# Inverse problem: charge and mass of a one-electron atom from its Stark shift

## Model and data

A particle of charge $-e$ and mass $\mu$ is bound to a fixed Coulomb centre of charge $Ze$ and placed in a static uniform electric field $F$ along the $z$ axis. The motion is nonrelativistic and spinless. Formulas are written in atomic units, $\hbar=e=m_e=4\pi\varepsilon_0=1$, so that

$$H=-\frac{1}{2\mu}\nabla^2-\frac{Z}{r}+Fz. \tag{1}$$

The units of length and energy are the Bohr radius $a_0$ and the hartree $E_h$ = 27.2114 eV. The unit of field is $E_h/(ea_0)$ = 5142 MV/cm.

Since $Fz$ is unbounded below, we define the energy of the ground level in the field by its Rayleigh–Schrödinger expansion in powers of $F$. The reflection $z\to-z$ reverses the sign of the field term and leaves the rest of $H$ unchanged, so the odd powers vanish:

$$E(F)=-I-\tfrac12\alpha F^2+O(F^4). \tag{2}$$

This defines the binding energy $I$ and the static polarisability $\alpha$, whose unit is $4\pi\varepsilon_0a_0^3$. The model to be fitted stops at the term in $F^2$, and $Z$ and $\mu$ are unknown positive real numbers.

The following values are made for the exercise and rounded as data are. The field-free binding energy is $I$ = 13.5983 eV, with a standard uncertainty $\sigma_I$ = 0.0003 eV. There are also five readings $\nu_k$ of the ground-level energy divided by Planck's constant $h$, counted from a fixed reference whose position is unknown. They belong to the nominal fields $x_kF_r$, with $F_r$ = 1 MV/cm, and each has the standard uncertainty $\sigma$ = 0.5 MHz.

| $k$ | $x_k$ | $\nu_k$ (MHz) |
|---|---|---|
| 1 | $-1$ | -547.4 |
| 2 | $-1/2$ | -131.9 |
| 3 | $0$ | 3.1 |
| 4 | $1/2$ | -144.5 |
| 5 | $1$ | -575.0 |

The field acting on the atom differs from the nominal field by a scale factor $\kappa$ and by an unknown stray field $F_s$ along $z$, both common to all five readings:

$$F=\kappa F_r\,x+F_s. \tag{3}$$

A calibration gives $\kappa=1$ with a standard uncertainty $\sigma_\kappa$ = 0.005. The errors of $I$, of $\kappa$ and of the five readings are taken to be independent, Gaussian and of zero mean. They are propagated to first order, and $s_X=\sigma_X/|X|$ denotes the relative standard uncertainty of a quantity $X$.

The problem is to infer $F_s$, $\alpha$, $Z$ and $\mu$ with their uncertainties, and then to find what more can be learned if $Z$ is required to be an integer.

## The forward problem

The inversion needs $I$ and $\alpha$ as functions of $Z$ and $\mu$. With the scaled coordinates $\boldsymbol\rho=\mu Z\,\mathbf r$ and $\zeta=\rho\cos\theta$, Eq. (1) becomes

$$H=\mu Z^2\left(\mathcal H_0+\lambda\zeta\right),\qquad \mathcal H_0=-\tfrac12\nabla_\rho^2-\frac1\rho,\qquad \lambda=\frac{F}{\mu^2Z^3}. \tag{4}$$

The normalised ground state of $\mathcal H_0$ is $\psi_0=e^{-\rho}/\sqrt\pi$, with eigenvalue $w_0=-\tfrac12$. Expand the eigenfunction of $\mathcal H_0+\lambda\zeta$ as $\psi_0+\lambda\psi_1+\lambda^2\psi_2+\dots$ and its eigenvalue as $w_0+\lambda^2w_2+\lambda^4w_4+\dots$ The first two orders give

$$(\mathcal H_0-w_0)\psi_1=-\zeta\psi_0,\qquad (\mathcal H_0-w_0)\psi_2=-\zeta\psi_1+w_2\psi_0. \tag{5}$$

Projecting the second equation on $\psi_0$ yields $w_2=\langle\psi_0|\zeta|\psi_1\rangle$.

The method of Dalgarno and Lewis finds $\psi_1$ by solving the first equation as a differential equation, with no sum over excited states. Put $\psi_n=g_n\psi_0$. Because $\nabla\psi_0=-\hat{\boldsymbol\rho}\,\psi_0$, a function $g$ satisfies

$$(\mathcal H_0-w_0)(g\psi_0)=\psi_0\,Dg,\qquad Dg=-\tfrac12\nabla_\rho^2g+\frac{\partial g}{\partial\rho}.$$

On a power of $\rho$ times a Legendre polynomial $P_l(\cos\theta)$, the operator $D$ acts as

$$D\left(\rho^nP_l\right)=\left\{n\rho^{n-1}-\tfrac12\left[n(n+1)-l(l+1)\right]\rho^{n-2}\right\}P_l. \tag{6}$$

The equation $Dg_1=-\rho\cos\theta$ has $l=1$. For $g_1=(c_1\rho+c_2\rho^2)\cos\theta$ it reads $c_1-2c_2+2c_2\rho=-\rho$, so $c_2=-\tfrac12$ and $c_1=-1$:

$$\psi_1=-\zeta\left(1+\frac\rho2\right)\psi_0. \tag{7}$$

This function is square integrable and, being odd in $\zeta$, orthogonal to $\psi_0$. The ground state is nondegenerate, so these two properties single it out among the regular solutions.

Let $\langle\cdots\rangle$ denote an average over $\psi_0^2$. The radial moments are $\langle\rho^n\rangle=(n+2)!/2^{n+1}$, and the angular average of $\cos^2\theta$ is $\tfrac13$. Hence

$$w_2=-\tfrac13\left(\langle\rho^2\rangle+\tfrac12\langle\rho^3\rangle\right)=-\tfrac13\left(3+\tfrac{15}{4}\right)=-\tfrac94 .$$

By Eq. (4) the second-order energy is $\mu Z^2\lambda^2w_2=-9F^2/(4\mu^3Z^4)$. Comparison with Eq. (2) gives the forward map

$$I=\frac{\mu Z^2}{2},\qquad \alpha=\frac{9}{2\mu^3Z^4}. \tag{8}$$

For $\mu=1$ the polarisability volume is $9a_0^3/(2Z^4)$.

## Inverting the forward map

The two quantities in Eq. (8) contain different combinations of the parameters. The products $\alpha I^3=9Z^2/16$ and $\alpha I^2=9/(8\mu)$ separate them:

$$Z=\frac43\sqrt{\alpha I^3},\qquad \mu=\frac{9}{8\alpha I^2}. \tag{9}$$

Each pair of positive values $(\alpha,I)$ therefore corresponds to one pair of positive parameters $(Z,\mu)$.

The second relation evaluates a moment of the oscillator-strength distribution. With excitation energies $\omega_n$ and oscillator strengths $f_n=2\mu\omega_n|\langle n|z|0\rangle|^2$, the spectral form of second-order perturbation theory is $\alpha=\mu^{-1}\sum_nf_n/\omega_n^2$, where the sum includes the continuum. The Thomas–Reiche–Kuhn rule, valid for the local potential in Eq. (1), states that $\sum_nf_n=1$. Thus

$$\mu\alpha I^2=\sum_nf_n\left(\frac{I}{\omega_n}\right)^2$$

is a weighted mean of $(I/\omega_n)^2$. The scaling (4) leaves both $f_n$ and $I/\omega_n$ unchanged, so this mean is independent of $Z$ and $\mu$, and Eq. (7) has fixed it at $9/8$.

## From the readings to the polarisability

Inserting Eq. (3) into Eq. (2) gives a parabola in the nominal field,

$$\nu(x)=\nu_0-A\,(x+x_s)^2,\qquad hA=\tfrac12\kappa^2\alpha F_r^2,\qquad x_s=\frac{F_s}{\kappa F_r}, \tag{10}$$

where $\nu_0$ is the position of the field-free level relative to the reference. The model becomes linear in its coefficients when written as

$$\nu(x)=b_0q_0+b_1q_1+b_2q_2,\qquad q_0=1,\quad q_1=x,\quad q_2=x^2-\tfrac12 .$$

These three polynomials are mutually orthogonal under summation over the five points $x_k$. Their squared norms $N_j=\sum_kq_j(x_k)^2$ are $5$, $\tfrac52$ and $\tfrac78$. The least-squares equations decouple into $b_j=N_j^{-1}\sum_kq_j(x_k)\nu_k$, that is,

$$b_0=\frac15\sum_k\nu_k,\qquad b_1=\frac{2(\nu_5-\nu_1)+\nu_4-\nu_2}{5},\qquad b_2=\frac27\left[2(\nu_1+\nu_5)-\nu_2-\nu_4-2\nu_3\right].$$

For independent readings of equal variance,

$$\operatorname{cov}(b_i,b_j)=\frac{\sigma^2}{N_iN_j}\sum_kq_i(x_k)q_j(x_k)=\frac{\sigma^2}{N_j}\,\delta_{ij}. \tag{11}$$

The coefficients are uncorrelated, with variances $\sigma^2/5$, $2\sigma^2/5$ and $8\sigma^2/7$. The data give

- $b_0$ = (-279.14 ± 0.22) MHz,
- $b_1$ = (-13.56 ± 0.32) MHz,
- $b_2$ = (-564.17 ± 0.53) MHz.

The residuals, reading minus fit, are 0.27, -0.58, 0.15, 0.38 and -0.21 MHz. Their sum of squares divided by $\sigma^2$ is $\chi^2$ = 2.5. Five readings and three coefficients leave two degrees of freedom, for which the mean and the standard deviation of $\chi^2$ both equal two. The value found is within one standard deviation of the mean, so the readings are consistent with a parabola.

Matching powers of $x$ in the two forms of $\nu(x)$ gives

$$A=-b_2,\qquad x_s=\frac{b_1}{2b_2},\qquad \nu_0=b_0-b_2\left(\tfrac12+x_s^2\right).$$

Small changes in the coefficients produce

$$\delta x_s=\frac{\delta b_1-2x_s\,\delta b_2}{2b_2},\qquad \delta\nu_0=\delta b_0-x_s\,\delta b_1-\left(\tfrac12-x_s^2\right)\delta b_2 .$$

By Eq. (11) the terms add in quadrature:

$$\sigma_A=\sqrt{\tfrac87}\,\sigma,\qquad \sigma_{x_s}=\frac12\,\frac{\sigma}{A}\sqrt{\tfrac25+\tfrac{32}{7}x_s^2},\qquad \sigma_{\nu_0}=\sigma\sqrt{\tfrac15+\tfrac25x_s^2+\tfrac87\left(\tfrac12-x_s^2\right)^2}. \tag{12}$$

The field-free level lies at $\nu_0$ = (3.03 ± 0.35) MHz, and $x_s$ = 0.01202 ± 0.00028. The stray field $F_s=\kappa F_rx_s$ has the relative variance $s_{x_s}^2+s_\kappa^2$, which gives $F_s$ = (12.0 ± 0.3) kV/cm.

The curvature of the parabola is independent of the stray field. An estimate from the two readings at $x=0$ and $x=1$ would not be, because Eq. (10) gives $\nu(0)-\nu(1)=A(1+2x_s)$. It would overstate $A$, and with it $\alpha$, by 2.4 %.

In atomic units $F_r$ is 1.9447 × 10⁻⁴ and $hA$ is 8.5744 × 10⁻⁸. Define the apparent polarisability

$$K=\frac{2hA}{F_r^2}=\kappa^2\alpha .$$

The readings give $K$ = 4.5346 ± 0.0043. Since $\alpha=K/\kappa^2$,

$$\frac{\delta\alpha}{\alpha}=\frac{\delta A}{A}-2\,\frac{\delta\kappa}{\kappa},\qquad s_\alpha^2=s_A^2+4s_\kappa^2. \tag{13}$$

With the calibration value $\kappa=1$, the polarisability is $\alpha$ = 4.535 ± 0.046 atomic units.

The calibration supplies 99.1 % of the variance of $\alpha$. Averaging $n$ independent sets of readings divides $s_A$ by $\sqrt n$ but leaves the common error of $\kappa$ unchanged, so $s_\alpha$ stays above $2s_\kappa$. At fixed $\sigma$, Eqs. (10) and (12) give $s_A\propto F_r^{-2}$. The two terms of Eq. (13) would therefore be equal for a field range of $F_r\sqrt{s_A/(2s_\kappa)}$ = 0.31 MV/cm, and for any larger range the calibration term is the greater.

## Charge, mass and their errors

The binding energy is $I$ = 0.499728 atomic units, with $s_I$ = 2.2 × 10⁻⁵. Taking logarithms in Eq. (9) and differentiating gives

$$\begin{pmatrix}\delta Z/Z\\ \delta\mu/\mu\end{pmatrix}=J\begin{pmatrix}\delta\alpha/\alpha\\ \delta I/I\end{pmatrix},\qquad J=\begin{pmatrix}1/2&3/2\\-1&-2\end{pmatrix}. \tag{14}$$

The errors of $\alpha$ and $I$ are independent, so the covariance matrix of the relative errors of $Z$ and $\mu$ is $J\operatorname{diag}(s_\alpha^2,s_I^2)J^{T}$. Its elements are

$$s_Z^2=\tfrac14s_\alpha^2+\tfrac94s_I^2,\qquad s_\mu^2=s_\alpha^2+4s_I^2,\qquad \operatorname{cov}\!\left(\frac{\delta Z}{Z},\frac{\delta\mu}{\mu}\right)=-\tfrac12s_\alpha^2-3s_I^2. \tag{15}$$

Equations (9) and (15) yield

$Z$ = 1.0030 ± 0.0050 and $\mu$ = 0.993 ± 0.010,

the mass being in units of $m_e$. Splitting $s_\alpha$ by Eq. (13) gives the contribution of each input.

| Source | Contribution to $s_Z$ (%) | Contribution to $s_\mu$ (%) |
|---|---|---|
| Level readings | $s_A/2$ = 0.047 | $s_A$ = 0.095 |
| Field scale | $s_\kappa$ = 0.50 | $2s_\kappa$ = 1.00 |
| Binding energy | $3s_I/2$ = 0.0033 | $2s_I$ = 0.0044 |
| Sum in quadrature | 0.502 | 1.004 |

The two estimates are anticorrelated. Let $C$ be the covariance in Eq. (15) divided by $s_Zs_\mu$. The determinant of the covariance matrix is $s_Z^2s_\mu^2(1-C^2)$, and it also equals $(\det J)^2s_\alpha^2s_I^2$ with $\det J=\tfrac12$. Therefore

$$1-C^2=\frac{s_\alpha^2s_I^2}{4s_Z^2s_\mu^2}, \tag{16}$$

which is 4.8 × 10⁻⁶ here. With $C$ this close to $-1$, the error ellipse is a thin strip along the curve $\mu Z^2=2I$. The combination that is tightly fixed follows from Eq. (14): $\delta\mu/\mu+2\,\delta Z/Z=\delta I/I$. If the uncertainties of $Z$ and $\mu$ were treated as independent, the binding energy recomputed from them would be assigned a relative uncertainty $(s_\mu^2+4s_Z^2)^{1/2}$ = 1.4 %, which is 640 times that of the datum. The covariance must therefore be carried into any quantity computed from both parameters.

The weight of the calibration in these errors follows from an invariance of the model. For any $t>0$, the substitution

$$Z\to Z/t,\qquad \mu\to t^2\mu,\qquad \kappa\to t\kappa,\qquad F_s\to tF_s \tag{17}$$

leaves $I$, $K=\kappa^2\alpha$ and $x_s$ unchanged. It therefore leaves the binding energy and the whole parabola (10) unchanged. Without the calibration, these data determine the combinations

$$\kappa Z=\frac43\sqrt{KI^3},\qquad \frac{\mu}{\kappa^2}=\frac{9}{8KI^2}, \tag{18}$$

and no number of further readings on the parabola separates $\kappa$ from $Z$. One more piece of information is needed to fix $t$, and so far that has been the calibration.

The crossing of the curves of fixed $I$ and fixed $\alpha$ in the $(Z,\mu)$ plane slides along the first of them when the field scale changes. The figure shows the two relations of Eq. (8), $\mu=2I/Z^2$ and $\mu=[9\kappa^2/(2KZ^4)]^{1/3}$, with $I$ and $K$ held at the values given by the data and with $\kappa=1$ and $1\pm\sigma_\kappa$. The crossing lies at $Z$ = 1.003 for $\kappa=1$ and moves to 0.998 for $1+\sigma_\kappa$ and 1.008 for $1-\sigma_\kappa$, and all three points fit the binding energy and the readings equally well.

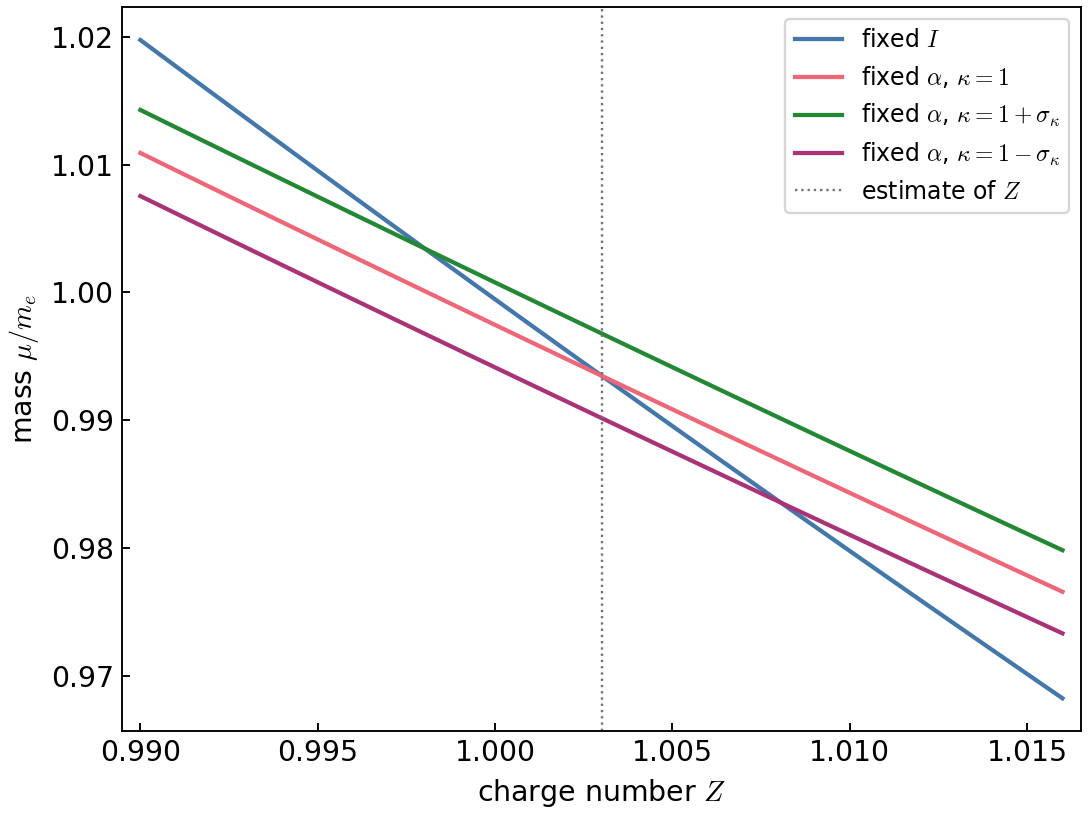

## Requiring an integer charge

Now add the premise that $Z$ is an integer. The estimate lies 0.60 standard uncertainties from 1 and 198 from the next integer, so the data select $Z=1$. This fixes $t$ in Eq. (17) and changes which datum determines which parameter.

**Mass.** For $Z=1$, Eq. (8) gives $\mu=2I$ and $s_\mu=s_I$, so that $\mu$ = 0.999457 ± 0.000022. The earlier estimate differed from 1 by less than its uncertainty. The new one lies 25 standard uncertainties below 1.

To interpret the difference, consider an electron and a free nucleus of unit positive charge and mass $M$. The pair is neutral, and its energy in the field is $F(z_e-z_N)=Fz$, where $z$ is the relative coordinate. The centre of mass separates, and the relative motion obeys Eq. (1) with $Z=1$ and $\mu=M/(1+M)$. Hence

$$M=\frac{\mu}{1-\mu},\qquad \frac{\delta M}{M}=\frac{1}{1-\mu}\,\frac{\delta\mu}{\mu}=(1+M)\,\frac{\delta I}{I}. \tag{19}$$

The relative error of the binding energy is multiplied by $1+M$, because $M$ is inferred from the small difference $1-\mu$. The result is $M$ = 1839 ± 75 electron masses, or 1.00 ± 0.04 proton masses. The inferred charge and mass are those of a hydrogen atom with a proton as its nucleus.

**Polarisability.** With $Z=1$ and $\mu=2I$, Eq. (8) becomes

$$\alpha=\frac{9}{16I^3}=\frac92\left(1+\frac1M\right)^3,\qquad s_\alpha=3s_I .$$

This gives $\alpha$ = 4.5073 ± 0.0003 atomic units, or a polarisability volume of 0.6679 Å$^3$. It exceeds the value $9/2$ for an infinitely heavy nucleus by 0.16 %, a difference smaller than the 1.0 % uncertainty of the value obtained from the readings and the calibration. In an actual field of 1 MV/cm the level is lowered by $\tfrac12\alpha F^2/h$ = (560.79 ± 0.04) MHz.

**Field scale.** Since $\alpha$ now follows from $I$, the curvature of the parabola measures the field. The first of Eqs. (18) gives

$$\kappa=\frac43\sqrt{KI^3},\qquad s_\kappa^2=\tfrac14s_A^2+\tfrac94s_I^2, \tag{20}$$

so that $\kappa$ = 1.0030 ± 0.0005. The excess over 1 that was first attributed to $Z$ is now attributed to the field scale. It lies within the uncertainty of the original calibration, and the uncertainty of $\kappa$ has fallen by a factor of 10.5.

## Effect of the fourth-order term on the fit

The first term of Eq. (2) omitted from the fit can be found by the same summation-free method, and its effect on $A$, and through Eq. (20) on $\kappa$, follows from the linearity of $b_2$ in the readings. The second of Eqs. (5) reads

$$Dg_2=\left(\rho^2+\tfrac12\rho^3\right)\cos^2\theta-\tfrac94,\qquad \cos^2\theta=\tfrac13(1+2P_2).$$

Applying Eq. (6) separately for $l=0$ and $l=2$, from the highest power downwards, gives

$$g_2=\tfrac34\rho^2+\tfrac14\rho^3+\tfrac1{24}\rho^4+\left(\tfrac58\rho^2+\tfrac5{12}\rho^3+\tfrac1{12}\rho^4\right)P_2,$$

where the free additive constant has been set to zero.

The fourth-order equation, projected on $\psi_0$, gives $w_4+w_2\langle g_2\rangle=\langle\psi_0|\zeta|\psi_3\rangle$. By the first of Eqs. (5), the right side equals $-\langle\psi_1|\mathcal H_0-w_0|\psi_3\rangle$. The third-order equation, $(\mathcal H_0-w_0)\psi_3=-\zeta\psi_2+w_2\psi_1$, then eliminates $\psi_3$:

$$w_4=\langle g_1\zeta g_2\rangle-w_2\left(\langle g_1^2\rangle+\langle g_2\rangle\right).$$

The radial moments given above, with the angular average $\tfrac2{15}$ of $P_2\cos^2\theta$, yield

$$w_4=-\frac{2529}{32}+\frac94\left(\frac{43}{8}+\frac{81}{16}\right)=-\frac{3555}{64}.$$

By the scaling (4), this order adds $-B(x+x_s)^4$ to the parabola (10), with

$$hB=\frac{3555}{64}\,\frac{(\kappa F_r)^4}{\mu^7Z^{10}} .$$

For $Z=1$ and the corresponding values of $\mu$ and $\kappa$, $B$ is 531 Hz. If the readings contain this term, the parabolic fit absorbs its projection on $q_2$, and the fitted $A$ is too large by

$$\Delta A=\frac{B}{N_2}\sum_kq_2(x_k)\,(x_k+x_s)^4=B\left(\frac{31}{28}+6x_s^2\right). \tag{21}$$

This is 588 Hz, or 0.0011 times the statistical uncertainty $\sigma_A$. Through Eq. (20) it raises the inferred field scale by the fraction $\tfrac12\Delta A/A$ = 5.2 × 10⁻⁷, less than a hundredth of the relative uncertainty of $\kappa$. The values of $\mu$, $M$ and $\alpha$ obtained with $Z=1$ are unaffected, since they follow from the field-free binding energy.